# Straight paths on a groove wall near {111}: a two-coefficient model

**What I want to see.** A front etches with a normal rate $R(\theta)$ that depends on orientation alone. The claim is that an element of fixed orientation moves on a straight line with velocity $R\,\mathbf n+R'\,\boldsymbol\tau$, until it meets a shock, and that this line is parallel to the normal of the polar plot of $1/R$. I first solve a small model without using the claim, then compare.

## Setting and conventions

I take a long groove in silicon, etched in TMAH, and look at a cross-section. The wall is uniform along the groove, so its normals stay in this plane. The rate is positive and smooth in $\theta$, and does not depend on place, time or curvature.

The $x$ axis lies in the {111} reference plane, and $z$ points along its normal into the silicon. The front is $z=h(x,t)$, with silicon at $z>h$. In components $(x,z)$,

$$\mathbf n=(\sin\theta,\cos\theta),\qquad \boldsymbol\tau=\frac{d\mathbf n}{d\theta}=(\cos\theta,-\sin\theta),\qquad p\equiv\tan\theta=-\frac{\partial h}{\partial x}.$$

The normal $\mathbf n$ points into the silicon, the way the front moves. A prime on $R$ means $d/d\theta$, and $|\theta|<90^\circ$.

## How small can the model be?

At fixed $x$ the front advances along $z$ at the rate $G(p)=R/\cos\theta$. I try polynomials in $p$.

A linear choice, $G=a+gp$, gives $R=a\cos\theta+g\sin\theta=\mathbf u\cdot\mathbf n$ with the constant vector $\mathbf u=(g,a)$. Then $R'=\mathbf u\cdot\boldsymbol\tau$, and the claimed velocity is $\mathbf u$ for every orientation. The front translates rigidly, and nothing can meet. I need a quadratic term, and can drop the linear one:

$$G(p)=a+bp^2,\qquad R(\theta)=a\cos\theta+b\,\frac{\sin^2\theta}{\cos\theta}.$$

Both coefficients are assumed: $a=$ 0.5 nm/s and $b=$ 30 nm/s. The numbers below therefore belong to the model, not to a measured TMAH bath. With $u=p^2$ I have $R=(a+bu)/\sqrt{1+u}$, and

$$\frac{dR}{du}=\frac{2b-a+bu}{2(1+u)^{3/2}}.$$

This is positive for $2b>a$, which these values satisfy. So {111} is the slowest orientation of the model.

## Solving for the front first

The front obeys

$$\frac{\partial h}{\partial t}=a+b\left(\frac{\partial h}{\partial x}\right)^2 .$$

I start from a shallow ridge of silicon on the wall, $h(x,0)=\kappa x^2/2$ with $\kappa>0$. The trial form $h=at+q(t)x^2/2$ turns the equation into $\dot q=2bq^2$ with $q(0)=\kappa$. Hence

$$h(x,t)=at+\frac{\kappa x^2}{2(1-2b\kappa t)},\qquad 0\le t<t_*=\frac{1}{2b\kappa}.$$

Now I ask where a chosen slope sits. Setting $-\partial h/\partial x=p$ gives

$$x_p(t)=-\frac p\kappa+2bp\,t .$$

Putting this into $h$ gives

$$z_p(t)=\frac{p^2}{2\kappa}+(a-bp^2)\,t .$$

Both coordinates are linear in time. The parabola changes shape, yet each orientation travels on a straight line with constant velocity

$$\mathbf V=(2bp,\;a-bp^2).$$

## Numbers for three elements

I follow the part of the ridge with $|x|\le L=$ 1000 nm at the start, and give its edges the slope magnitude 0.1. So $\kappa$ is this slope divided by $L$. I also take it as a premise that no shock enters this part from outside before $t_*$.

The meeting time is $t_*=$ 167 s. For the crest and two elements on the left flank:

| $p$ | start $x$ (nm) | start $z$ (nm) | $V_x$ (nm/s) | $V_z$ (nm/s) | $z$ at $t_*$ (nm) |
|---|---|---|---|---|---|
| 0 | 0 | 0 | 0 | 0.5 | 83.3 |
| 0.050 | −500 | 12.5 | 3 | 0.425 | 83.3 |
| 0.10 | −1000 | 50 | 6 | 0.200 | 83.3 |

All three reach the same height at $t_*$. The formulas say the same for every $p$: at $t_*$ they give $x_p=0$ and $z_p=at_*$. The paths converge on one point, where the followed part of the wall has shrunk to a corner. Before $t_*$, the spacing of neighbouring paths is its initial value times $1-t/t_*$, so none of them cross earlier.

Four elements of the left flank close in on the crest along straight lines and reach $x=0$ together at $t=t_*$; the steeper the element, the farther out it starts and the faster it moves. Plotted is the position $x_p$ against $t/t_*$, with $b=$ 30 nm/s and the initial edge slope 0.1 at $L=$ 1000 nm held fixed.

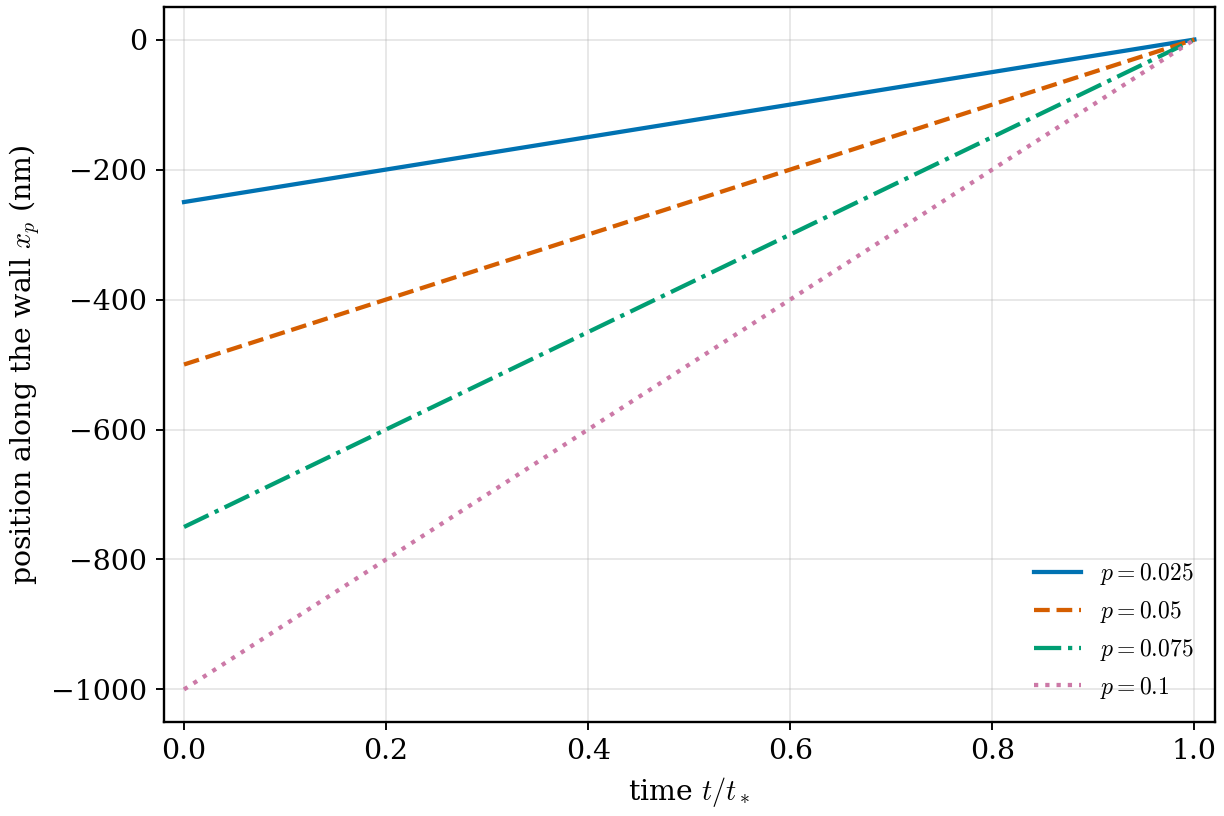

## Comparison with the general statement

**The general velocity.** I describe a smoothly curved piece of front by its tangent lines, $\mathbf n(\theta)\cdot\mathbf X=s(\theta,t)$, where $\mathbf X$ is the point of contact. Differentiating in $\theta$ and using $\mathbf n\cdot\partial\mathbf X/\partial\theta=0$ gives $\boldsymbol\tau\cdot\mathbf X=\partial s/\partial\theta$. Therefore

$$\mathbf X=s\,\mathbf n+\frac{\partial s}{\partial\theta}\,\boldsymbol\tau .$$

At fixed $\theta$ the tangent line advances at $R(\theta)$, so $s=s_0(\theta)+R(\theta)t$. It follows that

$$\mathbf X(\theta,t)=\mathbf X_0(\theta)+t\,(R\,\mathbf n+R'\boldsymbol\tau).$$

This is the straight path, valid while the piece stays smooth and its elements have not entered a shock.

**The model's velocity.** From $R=G\cos\theta$ I get $R'=-G\sin\theta+2bp/\cos\theta$. The components are

$$R\sin\theta+R'\cos\theta=2bp,\qquad R\cos\theta-R'\sin\theta=G-2bp^2=a-bp^2 .$$

They equal the velocity read off the solved parabola.

For the edge element, $R=$ 0.796 nm/s and $R'=$ 5.95 nm/s. Its path makes an angle of 82.4° with its own normal. The term $R\,\mathbf n$ alone would shift it along the wall by 13.2 nm in the time $t_*$, against the actual 1000 nm. The tangential term does most of the carrying.

**The polar plot of $1/R$.** In general the plotted curve is $\mathbf P=\mathbf n/R$, with tangent

$$\frac{d\mathbf P}{d\theta}=\frac{R\,\boldsymbol\tau-R'\mathbf n}{R^2}.$$

Its scalar product with $R\,\mathbf n+R'\boldsymbol\tau$ is $(RR'-R'R)/R^2=0$. The path is therefore parallel to the normal of the plot at the same $\theta$.

In the model the curve can be named. With $\mathbf P=(X,Z)=(p,1)/(a+bp^2)$, eliminating $p$ gives

$$aZ^2+bX^2=Z ,$$

an ellipse through the origin. The gradient of $aZ^2+bX^2-Z$ is normal to it, and

$$(a+bp^2)\,(2bX,\;2aZ-1)=(2bp,\;a-bp^2)=\mathbf V .$$

So the ellipse gives the directions of all the paths.

## Turning the ridge into a hollow

I change the sign of the initial curvature, $h(x,0)=-\kappa x^2/2$, and keep the rate. The velocity belonging to each $p$ is unchanged, but that slope now starts at $x=+p/\kappa$. The paths spread:

$$x_p=\frac p\kappa(1+2b\kappa t),\qquad h=at-\frac{\kappa x^2}{2(1+2b\kappa t)} .$$

At the time $t_*$ that would have focused the ridge, the hollow has half its initial curvature. The same straight-line law sharpens a ridge into a corner and flattens a hollow towards {111}.